## Problem

A Markov jump process on finitely many states has rates parametrised by state energies, edge barriers and driving forces. Show that (a) the stationary response to a state energy has the same form at any driving, and (b) the response of a stationary probability ratio to a barrier is bounded by the cycle affinities through the perturbed edge. Apply (b) to the occupation of a Shockley–Read–Hall trap in illuminated silicon as a function of its electron capture cross-section.

## Premises and conventions

The states are the vertices of a finite connected graph. Two states may be joined by several parallel edges, and each edge can be crossed in both directions. The rate of the jump $j\to i$ through edge $\alpha$ is

$$k_\alpha^{ij}=k_0\exp\!\left(E_j-B_\alpha+\tfrac12F_\alpha^{ij}\right),\qquad F_\alpha^{ij}=-F_\alpha^{ji}.$$

Energies are in units of $k_BT$, and $k_0$ is a fixed unit rate. The barrier $B_\alpha$ is the same in both directions. A derivative with respect to one of the parameters $E_j$, $B_\alpha$, $F_\alpha^{ij}$ holds the others fixed.

The affinity of a directed cycle is the sum of $F_\alpha^{ij}$ along it. In the ratio of the product of forward rates to the product of backward rates, the barriers cancel, and so do the energies, since each state of the cycle is left once in each direction. Hence

$$\mathcal A=\ln\frac{\prod k_{\rm forward}}{\prod k_{\rm backward}} .$$

For an edge $\gamma$, let $F_{\max}$ be the largest $|\mathcal A|$ among the simple cycles through $\gamma$, with $F_{\max}=0$ if there are none. Two parallel edges form a cycle.

**Matrix-tree theorem.** For such a process the stationary distribution is unique and positive:

$$\pi_i=\frac{w_i}{\sum_l w_l},\qquad w_i=\sum_{T}w_i(T).$$

Here $T$ runs over the spanning trees, and $w_i(T)$ is the product of the rates along the edges of $T$, all directed towards the root $i$.

## (a) Response to a state energy

In a tree rooted at $i$, every state except $i$ has one outgoing edge. Each weight $w_i(T)$ therefore contains the factor $e^{E_l}$ once for every $l\ne i$, and no other dependence on the energies. Thus

$$w_i=e^{\sum_lE_l}\,e^{-E_i}\,q_i,\qquad \pi_i=\frac{q_ie^{-E_i}}{\sum_lq_le^{-E_l}},$$

where $q_i$ depends on barriers and forces but not on energies. Differentiation gives

$$\frac{\partial\pi_i}{\partial E_j}=-\delta_{ij}\pi_i+\pi_i\pi_j=-\pi_j(\delta_{ij}-\pi_i).$$

No condition on the forces was used, so this holds at any driving.

## (b) Response to a barrier

Let $\gamma$ join the states $a$ and $b$, and define $g_i=\partial\ln\pi_i/\partial B_\gamma$. The quantity to bound is $|g_i-g_j|$.

**Step 1: the extreme values of $g$ lie at the ends of the edge.** Let $k^{ij}$ be the total rate $j\to i$, summed over parallel edges. For a state $i$ other than $a$ and $b$, stationarity reads

$$\sum_{j\ne i}k^{ij}\pi_j=\pi_i\sum_{j\ne i}k^{ji},$$

and none of these rates contains $B_\gamma$. Differentiate, then use the same equation to replace the outflow by the inflow:

$$\sum_{j\ne i}k^{ij}\pi_jg_j=g_i\,\pi_i\sum_{j\ne i}k^{ji}=g_i\sum_{j\ne i}k^{ij}\pi_j .$$

So $g_i$ is an average of $g$ over the neighbours of $i$, with positive weights. If the maximum of $g$ is attained at such an $i$, all its neighbours attain it too. Repeating this along a path from $i$ until it first meets $a$ or $b$ shows that the maximum is attained at $a$ or $b$. The same argument applies to the minimum. If both are attained at the same end, $g$ is constant. In every case

$$|g_i-g_j|\le|g_a-g_b|.$$

**Step 2: trees with and without the edge.** Write $w_i=X_i+Y_i$, where $Y_i$ collects the trees that contain $\gamma$ and $X_i$ the others. A tree containing $\gamma$ uses it once, so $\partial Y_i/\partial B_\gamma=-Y_i$, while $\partial X_i/\partial B_\gamma=0$. The normalisation cancels in $\pi_a/\pi_b=w_a/w_b$, hence

$$g_a-g_b=\frac{Y_b}{X_b+Y_b}-\frac{Y_a}{X_a+Y_a}=\frac{X_aY_b-X_bY_a}{(X_a+Y_a)(X_b+Y_b)} .$$

If no cycle passes through $\gamma$, every spanning tree contains it. Then $X_a=X_b=0$, the difference vanishes, and the bound holds with $F_{\max}=0$.

Otherwise the graph stays connected without $\gamma$, and all four sums are positive. Set $u=\sqrt{X_bY_a}$, $v=\sqrt{X_aY_b}$ and $\theta=2\ln(u/v)$. The inequality of arithmetic and geometric means gives $X_aX_b+Y_aY_b\ge2uv$, so the denominator is at least $u^2+v^2+2uv=(u+v)^2$. Therefore

$$|g_a-g_b|\le\frac{|u^2-v^2|}{(u+v)^2}=\frac{|u-v|}{u+v}=\tanh\frac{|\theta|}{4},\qquad e^\theta=\frac{Y_a}{Y_b}\,\frac{X_b}{X_a}.$$

Equality holds if $X_aX_b=Y_aY_b$.

**Step 3: $\theta$ is bounded by cycle affinities.** Moving the root of a tree from one state to another reverses the edges on the path between them and leaves the rest unchanged.

- In a tree that contains $\gamma$, the path between $a$ and $b$ is $\gamma$ itself. Each such tree gives the same ratio, so $Y_a/Y_b=k_\gamma^{ab}/k_\gamma^{ba}$.
- In a tree $S$ without $\gamma$, the ratio $w_b(S)/w_a(S)$ is the product of the rates along the path $a\to b$ in $S$, divided by the product of the reverse rates.

The product of the two ratios belongs to a simple cycle: from $b$ to $a$ through $\gamma$, then back to $b$ inside $S$. With $\mathcal A_S$ its affinity,

$$\frac{k_\gamma^{ab}}{k_\gamma^{ba}}\,\frac{w_b(S)}{w_a(S)}=e^{\mathcal A_S},\qquad
e^\theta=\frac{\sum_Sw_a(S)\,e^{\mathcal A_S}}{\sum_Sw_a(S)} .$$

Thus $e^\theta$ is a weighted average of the $e^{\mathcal A_S}$. Since $-F_{\max}\le\mathcal A_S\le F_{\max}$, also $|\theta|\le F_{\max}$. As $\tanh$ increases with its argument, Steps 1 to 3 combine to

$$\boxed{\left|\frac{\partial\ln(\pi_i/\pi_j)}{\partial B_\gamma}\right|\le\tanh\frac{F_{\max}}4}$$

At equilibrium all cycle affinities vanish, so $F_{\max}=0$ and a barrier has no influence on the stationary distribution.

## Application: a trap in illuminated silicon

**Model.** A trap is empty (state 0) or filled with one electron (state 1). Illumination holds the free-carrier densities at prescribed values $n$ and $p$ and acts on the trap through them alone. The carriers are nondegenerate, and detailed balance fixes the emission rates of each band separately:

| channel | $0\to1$ | $1\to0$ |
|---|---|---|
| conduction band | $c_nn$ | $c_nn_1$ |
| valence band | $c_pp_1$ | $c_pp$ |

Here $c_n=\sigma_nv_n$ and $c_p=\sigma_pv_p$, with capture cross-sections $\sigma$ and thermal velocities $v$. Further,

$$n_1=N_ce^{-(E_c-E_t)/k_BT},\quad p_1=N_ve^{-(E_t-E_v)/k_BT},\quad n_1p_1=N_cN_ve^{-E_g/k_BT}=n_i^2,$$

with the level degeneracy absorbed in the trap energy $E_t$.

**Identification.** Choose $E_0=E_1=0$. The conduction-band edge then has $F_n^{10}=\ln(n/n_1)$ and $B_n=-\ln(c_n\sqrt{nn_1}/k_0)$. The valence-band edge has $F_p^{10}=\ln(p_1/p)$ and $B_p=-\ln(c_p\sqrt{pp_1}/k_0)$. A change of $\sigma_n$ at fixed $n$, $p$ and $v_n$ is therefore a pure barrier change, $dB_n=-d\ln\sigma_n$. The one cycle fills the trap from the conduction band and empties it into the valence band. Its affinity is

$$\mathcal A=\ln\frac n{n_1}+\ln\frac p{p_1}=\ln\frac{np}{n_i^2}=\frac{\Delta\mu}{k_BT},$$

where $\Delta\mu$ is the quasi-Fermi-level splitting.

**Response.** The stationary occupation $f=\pi_1$ obeys

$$\frac f{1-f}=\frac{c_nn+c_pp_1}{c_nn_1+c_pp},$$

so that

$$R\equiv\frac{\partial}{\partial\ln\sigma_n}\ln\frac f{1-f}=\frac{c_nc_p\,(np-n_i^2)}{(c_nn+c_pp_1)(c_nn_1+c_pp)},\qquad |R|\le\tanh\frac{\Delta\mu}{4k_BT}.$$

In the dark $np=n_i^2$ and $R=0$: the cross-section does not affect the occupation.

**Numbers.** The temperature is 300 K and the gap of silicon is 1.12 eV (compiled value at 300 K, Wing 2021). The model uses assumed effective densities of states $N_c=$ 3 × 10¹⁹ cm⁻³ and $N_v=$ 2 × 10¹⁹ cm⁻³, an assumed trap depth $E_c-E_t=$ 0.55 eV and assumed equal thermal velocities, so $c_n/c_p=\sigma_n/\sigma_p$. These give $n_i=$ 9.58 × 10⁹ cm⁻³. The sample is undoped, and light adds 10¹¹ cm⁻³ of each carrier, so $n=p=$ 1.10 × 10¹¹ cm⁻³. Then

- $\mathcal A=$ 4.87, or $\Delta\mu=$ 126 meV;
- the bound is $\tanh(\mathcal A/4)=$ 0.839.

With $\sigma_p$ fixed, the formulas for $f$ and $R$ give

| $\sigma_n/\sigma_p$ | $f$ | $R$ |
|---|---|---|
| 0.1 | 0.128 | 0.658 |
| 1 | 0.475 | 0.818 |
| 10 | 0.796 | 0.383 |

All three values of $R$ lie below the bound. The equality condition of Step 2 becomes $c_n^2nn_1=c_p^2pp_1$. It is met at $\sigma_n/\sigma_p=\sqrt{pp_1/(nn_1)}=$ 0.555, where $R$ reaches the bound because the graph has a single cycle.

How closely does the response approach its bound as the capture cross-section varies? The plot shows $R$ against $\sigma_n/\sigma_p$ at fixed $\sigma_p$, with $n=p=$ 1.10 × 10¹¹ cm⁻³, $T=$ 300 K and $E_c-E_t=$ 0.55 eV. The curve touches the bound only at the marked ratio and falls towards zero on both sides, where a single band controls both the filling and the emptying of the trap: the valence band at small $\sigma_n$, the conduction band at large $\sigma_n$.

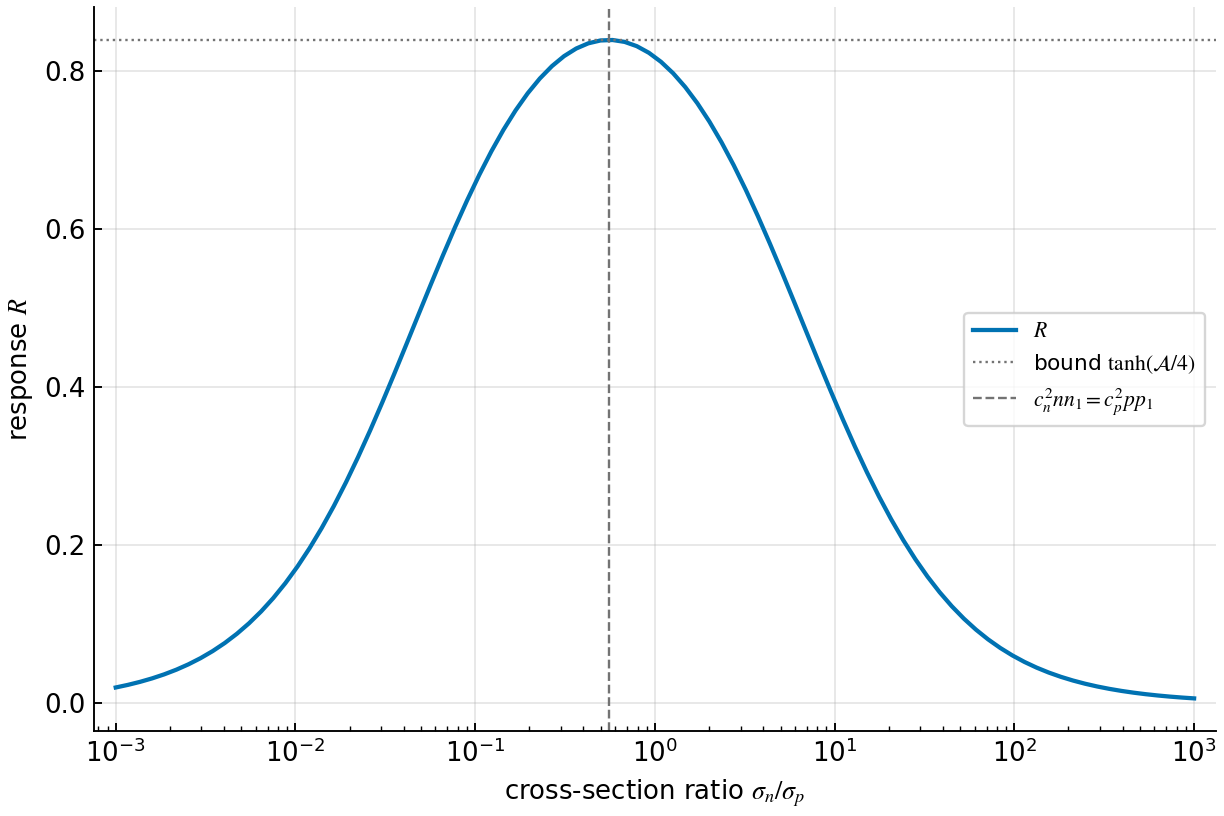

The bound does not depend on $\sigma_n$, so it can be integrated over $\ln\sigma_n$. From the first to the last row, $\ln[f/(1-f)]$ rises by 3.28, while the thermodynamic limit on this rise is $\tanh(\mathcal A/4)\,\ln(\sigma_n^{\rm last}/\sigma_n^{\rm first})=$ **3.86**. These numbers are results of the model with its assumed parameters.